# Swelling of a polyurethane layer glued to a platen

## Problem

A polishing pad is modelled as a pore-free, isotropic polyurethane network of dry thickness $h_0$ = 1.5 mm. It is glued, dry and unstressed, to a rigid platen and then kept under a pure solvent at $T$ = 300 K until equilibrium is reached. The network is neo-Hookean with a logarithmic volume term, and it mixes with the solvent according to the Flory–Huggins law.

The assumed parameters of this highly crosslinked model layer are a dry shear modulus $G$ = 30 MPa, an interaction parameter $\chi$ = 1 that does not depend on composition, and a solvent molar volume $V_1$ = 18 cm³/mol. The gas constant is $R$ = 8.314 J/(mol K). All numerical results belong to this model.

1. Derive the equation for the equilibrium polymer volume fraction $f$.
2. Find $f$, the swollen thickness and the solvent uptake per unit area.
3. Find the stress in the plane of the layer.
4. Compare with the same layer swelling without glue.
5. Find the equilibrium change of thickness when a permeable plate presses on the swollen, glued layer with a polishing pressure $p$ = 30 kPa.

## Solution

### 1. The equilibrium condition

**At "glued to the platen": what is held fixed.** Let axes 1 and 2 lie in the plane of the platen and axis 3 along its normal. The stretch $\lambda_i$ is the swollen length along axis $i$ divided by the dry length. We take the layer to be laterally unbounded and its deformation to be uniform. The glue keeps the lengths in the bottom face at their dry values, and uniformity passes this condition to every parallel plane:

$$\lambda_1=\lambda_2=1,\qquad \lambda_3=\lambda=\frac{h}{h_0},$$

where $h$ is the swollen thickness.

**At "polymer volume fraction": why it fixes the thickness.** We take the volumes of polymer and solvent to be constant and additive. A unit volume of dry network that absorbs $n$ moles of solvent then has the volume $J=\lambda_1\lambda_2\lambda_3=1+nV_1$, and the polymer occupies the fraction $f=1/J$ of it. For the glued layer $J=\lambda$, so

$$h=\frac{h_0}{f}. \tag{1}$$

**At "neo-Hookean": which volume and which modulus.** Every free energy below is counted per unit dry volume, so that it refers to a fixed amount of polymer. The elastic part is

$$W_{\rm el}=\frac G2\left(\lambda_1^2+\lambda_2^2+\lambda_3^2-3-2\ln J\right). \tag{2}$$

A simple shear $\gamma$ of the dry network has $J=1$ and $\lambda_1^2+\lambda_2^2+\lambda_3^2=3+\gamma^2$. It stores the energy $G\gamma^2/2$, which identifies $G$ as the shear modulus of the dry state.

**At "logarithmic volume term": its coefficient.** If the term were $-bG\ln J$ with some number $b$, the derivative of the elastic energy with respect to $\lambda_i$ would be $G(\lambda_i-b/\lambda_i)$. Equation (2) adopts $b=1$, the value for which this derivative vanishes in the dry state $\lambda_i=1$.

**At "Flory–Huggins": where the lone term $f$ comes from.** The network counts as a single molecule and is assigned no translational entropy. Measured from dry polymer and pure liquid, the free energy of mixing is $nRT[\ln(1-f)+\chi f]$. With $n=(J-1)/V_1$ this becomes

$$W_{\rm mix}=\frac{RT}{V_1}\left[(J-1)\ln\left(1-\frac1J\right)+\chi\left(1-\frac1J\right)\right].$$

Differentiating the prefactor $J-1$ gives $\ln(1-f)$. Differentiating the logarithm gives $(J-1)/[J(J-1)]=f$, and the last term gives $\chi/J^2=\chi f^2$. Hence

$$\frac{dW_{\rm mix}}{dJ}=\frac{RT}{V_1}\left[\ln(1-f)+f+\chi f^2\right]\equiv-\Pi. \tag{3}$$

This defines the mixing pressure $\Pi$, which is positive when absorbing solvent lowers the free energy of mixing.

**At "equilibrium": why no term for the bath appears.** The bath is the pure liquid from which $W_{\rm mix}$ is measured, so the solvent drawn from it carries zero free energy on this scale. The ambient pressure does no net work, because the layer gains the volume that the bath loses. The free energy of layer and bath together is therefore $W=W_{\rm el}+W_{\rm mix}$.

**At the stresses: differentiate first, constrain afterwards.** Let $\sigma_i$ be the force per unit swollen area, positive in tension and measured relative to the ambient pressure. A dry unit cube becomes a block whose face normal to axis $i$ has the area $J/\lambda_i$. Moving that face by $d\lambda_i$, with solvent free to enter or leave, takes the reversible work $\sigma_i(J/\lambda_i)\,d\lambda_i=dW$. Equations (2) and (3), with $\partial J/\partial\lambda_i=J/\lambda_i$, give

$$\sigma_i=\frac{\lambda_i}{J}\frac{\partial W}{\partial\lambda_i}=\frac GJ\left(\lambda_i^2-1\right)-\Pi. \tag{4}$$

Keeping the three stretches independent up to this point supplies the lateral stresses as well as the normal one.

**At the top face: which stress vanishes.** The unloaded top face has $\sigma_3=0$. With $J=\lambda_3=1/f$, the elastic part of $\sigma_3$ is $G(\lambda-1/\lambda)=G(1/f-f)$. Dividing (4) by $RT/V_1$ gives the required equation,

$$\boxed{F(f)\equiv\ln(1-f)+f+\chi f^2+g\left(\frac1f-f\right)=0},\qquad g=\frac{GV_1}{RT}. \tag{5}$$

The term $g/f$ comes from the squared stretch in (2), and the term $-gf$ comes from the logarithm.

### 2. The root and the thickness

**At "the" root: why there is one and no other.** Insert the series of $\ln(1-f)$, which converges for $0<f<1$, and divide by $f^2$:

$$\frac{F(f)}{f^2}=\chi-\frac12-\sum_{k=1}^{\infty}\frac{f^k}{k+2}+g\left(\frac1{f^3}-\frac1f\right). \tag{6}$$

Each term of the sum increases with $f$. The last bracket has the derivative $(f^2-3)/f^4$, which is negative. For $g>0$ the right side therefore falls strictly, from $+\infty$ as $f\to0$ to $-\infty$ as $f\to1$, and crosses zero once.

Along the glued path $dW/d\lambda=(RT/V_1)F$. This slope is negative for a layer thinner than the root prescribes and positive for a thicker one. The root is thus the minimum of $W$ among the uniform states of the glued layer.

**At the units: $g$ is a ratio of two molar energies.** Since 1 MPa cm³ = 1 J,

$$GV_1=30\ \text{MPa}\times18\ \text{cm}^3/\text{mol}=540\ \text{J/mol}.$$

The thermal energy is $RT$ = 2494 J/mol. Hence $g$ = 0.2165, and the pressure scale of mixing is $RT/V_1$ = 138.6 MPa.

**At the temptation to expand the logarithm.** Cutting the series after $f^2$ would replace $F$ by $(\chi-\tfrac12)f^2+g(1/f-f)$. For $\chi\ge\tfrac12$ this is positive throughout $0<f<1$ and has no root. With $\chi$ = 1 we therefore keep the whole logarithm and solve (5) numerically.

**At "solve numerically": the steps.** The trial values $F(0.75)=0.0525$ and $F(0.8)=-0.0720$ have opposite signs and bracket the root. Newton's rule $f\to f-F/F'$ needs the derivative

$$F'(f)=-\frac{f}{1-f}+2\chi f-g\left(1+\frac1{f^2}\right). \tag{7}$$

Starting from 0.8, it gives in turn 0.77563, 0.77320 and 0.77318. Thus

$$f=0.7732.$$

At this value the three mixing terms of (5) are -1.4836, 0.7732 and 0.5978. Their sum, -0.1126, cancels the elastic term 0.1126.

**At the thickness: factor and percentage.** Equation (1) gives

$$\lambda=\frac1f=1.293,\qquad h=\frac{1.5\ \text{mm}}{0.7732}=1.94\ \text{mm}.$$

The relative gain in thickness is $(1-f)/f$ = 29.3 %. The solvent fraction $1-f$ = 22.7 % counts the same solvent against the swollen volume instead of the dry one. Because the area is fixed and volumes add, the uptake per unit area is

$$\frac{h-h_0}{V_1}=\frac{0.440\ \text{mm}}{18\ \text{cm}^3/\text{mol}}=24.4\ \text{mol/m}^2.$$

**At "highly crosslinked": how much the network restrains.** Raising $g$ or $\chi$ raises the right side of (6) at every $f$. The root then moves to larger $f$, and the layer swells less. For $\chi>\tfrac12$ a root $f_0$ remains even at $g=0$, because the right side of (6) then starts from the positive value $\chi-\tfrac12$.

For $\chi$ = 1 this root is $f_0$ = 0.6838. The thickness factor is therefore below $1/f_0$ = 1.462 for every positive $G$. The unfavourable mixing sets this ceiling of 46.2 % on the gain in thickness, and the network lowers the gain to 29.3 %.

### 3. The stress in the plane

**At "equilibrium" again: the layer is not free of stress.** Setting $\lambda_1=\lambda_2=1$ in (4) removes the elastic part of the lateral stresses and leaves $\sigma_1=\sigma_2=-\Pi$. The condition $\sigma_3=0$ fixes $\Pi=G(1/f-f)$, so

$$\sigma_1=\sigma_2=-G\left(\frac1f-f\right)=-30\ \text{MPa}\times0.5202=−15.6\ \text{MPa}. \tag{8}$$

The stress is compressive. Along the normal, the tension of the stretched network balances the mixing pressure. In the plane the network is unstretched, and the lateral constraint takes up that pressure.

**At the force: which thickness multiplies the stress.** Since $\sigma_1$ refers to the swollen area, the force per unit length across a cut normal to axis 1 is

$$\sigma_1h=-Gh_0\left(\frac1{f^2}-1\right)=−30.3\ \text{kN/m}.$$

The stress tensor is diagonal and $\sigma_3=0$. The uniform, unbounded layer therefore exerts neither a normal nor a shear traction on the plane of the glue.

### 4. The same layer without glue

**At "free swelling": the elastic term changes.** Without glue all three stresses vanish. Equation (4) then makes the three stretches equal, each being $f_{\rm u}^{-1/3}$, where $f_{\rm u}$ is the polymer fraction of the unglued layer. The elastic stress becomes $Gf_{\rm u}(f_{\rm u}^{-2/3}-1)$, and (5) is replaced by

$$\ln(1-f_{\rm u})+f_{\rm u}+\chi f_{\rm u}^2+g\left(f_{\rm u}^{1/3}-f_{\rm u}\right)=0. \tag{9}$$

After division by $f_{\rm u}^2$, the elastic term is $g(f_{\rm u}^{-5/3}-f_{\rm u}^{-1})$. This also decreases between 0 and 1, so (9) has a single root.

**At the comparison: less solvent, yet a thicker layer.** For any fraction between 0 and 1, $1/f$ exceeds $f^{1/3}$. The left side of (5) thus lies above that of (9), and its root is the larger one. The glued layer absorbs less solvent.

| Quantity | Glued | Unglued |
|---|---|---|
| Polymer fraction | 0.7732 | 0.7228 |
| Gain in volume (%) | 29.3 | 38.3 |
| Gain in each lateral length (%) | 0 | 11.4 |
| Gain in thickness (%) | 29.3 | 11.4 |
| Thickness (mm) | 1.94 | 1.67 |
| Lateral stress (MPa) | −15.6 | 0 |

With the present data the glued layer gains 2.57 times as much thickness as the unglued one. Its smaller gain in volume goes into one direction, whereas the unglued layer shares its gain among three.

The dry shear modulus $G$ is varied in the figure, which shows the gains that follow from (5) and (9) at fixed $\chi$ = 1, $V_1$ = 18 cm³/mol and $T$ = 300 K. At every modulus the glued layer gains less volume than the unglued one, but more thickness. All gains fall as the network stiffens, while for a soft network both gains in volume approach the ceiling of 46.2 % and the unglued gain in thickness approaches only 13.5 %.

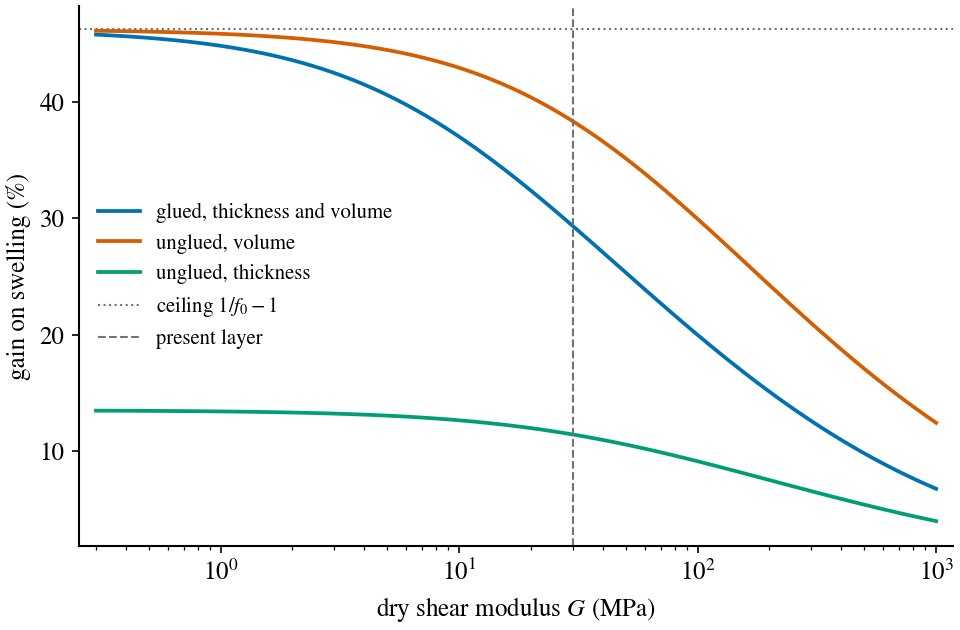

### 5. The polishing pressure

**At "permeable plate": what is loaded.** The plate presses on the layer while the liquid stays at ambient pressure and can pass through. Equation (4) still applies, now with $\sigma_3=-p$:

$$F(f)=-\frac{pV_1}{RT}. \tag{10}$$

**At the stiffness: mixing contributes to it.** Define the equilibrium modulus for compression through the thickness as $M=\lambda\,d\sigma_3/d\lambda$, evaluated in the unloaded swollen state. Since $\sigma_3=(RT/V_1)F$ and $\lambda\,d/d\lambda=-f\,d/df$, equation (7) gives

$$M=G\left(\frac1f+f\right)+\frac{RT}{V_1}f^2\left(\frac1{1-f}-2\chi\right). \tag{11}$$

At the root, $F'$ equals $f^2$ times the negative slope of (6), so $M$ is positive. The numbers are

$$M=62.0\ \text{MPa}+199.5\ \text{MPa}=261.5\ \text{MPa}.$$

The mixing term is the larger of the two. It enters because a layer of fixed area and additive volumes must expel solvent to become thinner.

**At the last step: the strain refers to the swollen thickness.** To first order in $p$, the definition of $M$ gives $\delta h/h=-p/M$. Once the solvent has come to equilibrium under the load,

$$\delta h=-\frac{hp}{M}=-\frac{1.94\ \text{mm}\times30\ \text{kPa}}{261.5\ \text{MPa}}=−223\ \text{nm}.$$

Solving (10) without linearising gives −222 nm. The polishing pressure thus takes back less than a thousandth of the 0.440 mm that the glued layer gained by swelling.